**How does the maximum probe current respond if I change the spot size, the lens or the voltage?**

I am modelling a LaB₆ Gaussian-beam writer with a 100 nm probe at 50 kV. I assume a brightness at the target of 10⁶ A cm⁻² sr⁻¹ and a spherical-aberration coefficient of 50 mm. Starting from the largest current this probe can carry, I want to change one thing at a time:

(a) reduce the probe diameter to 50 nm;
(b) double the spherical-aberration coefficient;
(c) raise the voltage to 100 kV.

Which way does the maximum current move, and by how much? And what happens in (a) and (b) if I forget to readjust the aperture?

**Answer**

The current falls in (a), falls less in (b), and rises in (c). With the old aperture, (a) and (b) leave no current at all.

**The result behind the predictions**

Let d be the probe diameter, d₀ the diameter of the source image, α the convergence half-angle at the target, and Cs the aberration coefficient referred to the target side. B is the current per unit area and solid angle, taken as uniform over the source image and the cone. For small α the solid angle is πα², so

I = B (πd₀²/4)(πα²) = (π²/4) B d₀² α².

Third-order spherical aberration gives a ray at angle θ the height zθ − Csθ³ in a plane a distance z before the paraxial focus. At z = 3Csα²/4 the largest height in the cone has its smallest value, Csα³/4. The disc of least confusion therefore has diameter Csα³/2.

The model contains these two blurs and adds them in quadrature:

d² = d₀² + Cs²α⁶/4.

The source demagnification is free to adjust d₀, while B and Cs stay fixed. Eliminating d₀ gives

I = (π²/4) B α² (d² − Cs²α⁶/4).

With u = α², the derivative is

dI/du = (π²/4) B (d² − Cs²u³).

It is positive below u³ = d²/Cs² and negative above, so the maximum lies at

α = (d/Cs)^(1/3),
I_max = (3π²/16) B Cs^(−2/3) d^(8/3).

At this optimum the aberration disc is d/2 and the source image is (√3/2)d, whatever the values of B, Cs and d.

**Reasoning first**

(a) Smaller probe: the current falls. The source image keeps its share of the diameter, so halving d cuts its area to one quarter. The aberration disc must also halve, which requires a smaller angle. The loss is therefore more than fourfold.

(b) Larger Cs: the current falls. The source image keeps its size, so the whole loss comes from the solid angle. Keeping Csα³ fixed while Cs doubles reduces α by 2^(1/3) and α² by 2^(2/3). More than half the current survives.

(c) Higher voltage: the current rises. I hold the cathode's emission density and temperature fixed and take the column as lossless and static. Conservation of phase-space density then makes B proportional to p², where p is the electron momentum at the target. For a magnetic lens of fixed geometry, I scale its flux density everywhere with p. The electron paths, and hence Cs, stay the same. The optimum angle does not move, and the current follows B.

For an electron of charge magnitude e and mass m accelerated from rest through V,

p²c² = eV (eV + 2mc²).

The bracket grows with V, so doubling the voltage more than doubles the current.

**Now the calculation**

The starting point is α = 12.6 mrad and I_max = 29.4 nA. With the aperture readjusted where needed:

(a) d = 50 nm: the factor is 2^(−8/3) = 0.157. The current is 4.63 nA at α = 10 mrad.

(b) Cs doubled: the factor is 2^(−2/3) = 0.630. The current is 18.5 nA at α = 10 mrad.

(c) V = 100 kV: the factor is the ratio of the two values of p², 2.09. The current is 61.5 nA at the original angle.

These currents belong to the model with the assumed B and Cs. The factors in (a) and (b) do not depend on those assumed values.

**If the aperture stays where it was**

The original aberration disc has diameter d/2. In (a), that equals the entire new probe diameter. In (b), doubling Cs enlarges the disc to d, again the entire permitted diameter. Both cases require d₀ = 0, and therefore I = 0. In (c), the original aperture is already the right one.

The starting probe and the three changes are compared here by their current at each angle α, with d₀ adjusted to hold the probe diameter. Apart from the one change in each case, d = 100 nm, Cs = 50 mm and V = 50 kV, where B = 10⁶ A cm⁻² sr⁻¹. At the original aperture, marked by the vertical line, the curves for (a) and (b) have just fallen to zero, while the starting curve and (c) are at their maxima.

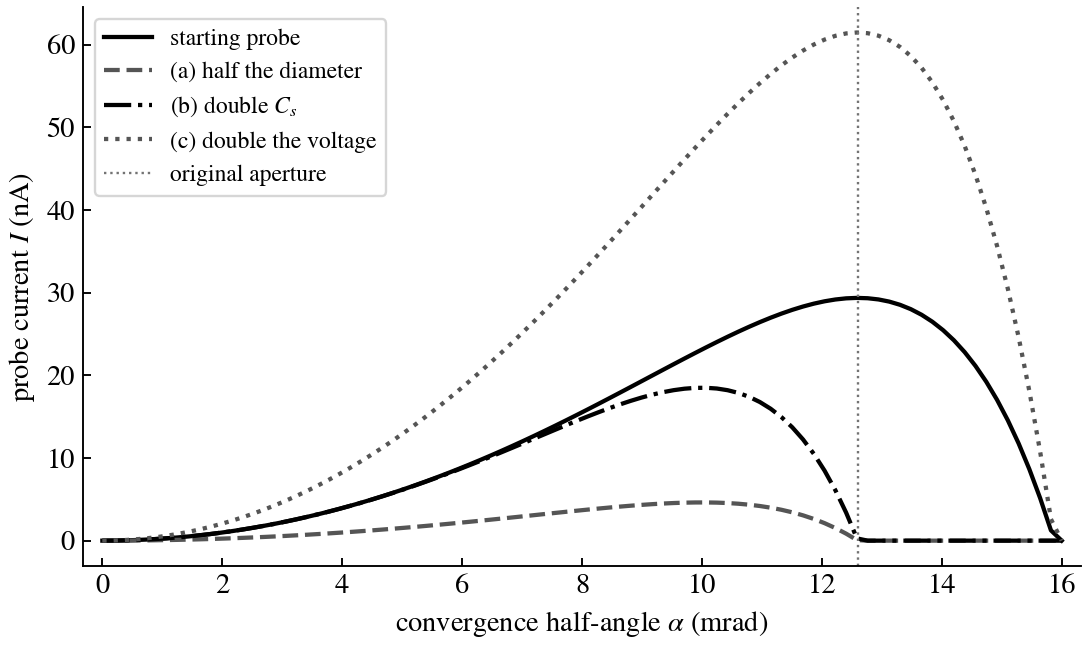

The reverse change shows the cost of an aperture that is too small. Enlarge the probe to 200 nm at the original angle, and the source image can grow until

d₀² = 4d² − d²/4 = 15d²/4,

where d is the original diameter. Since d₀² was 3d²/4, the current rises fivefold. Opening the aperture to its new optimum raises the factor to 2^(8/3) = 6.35, or 187 nA.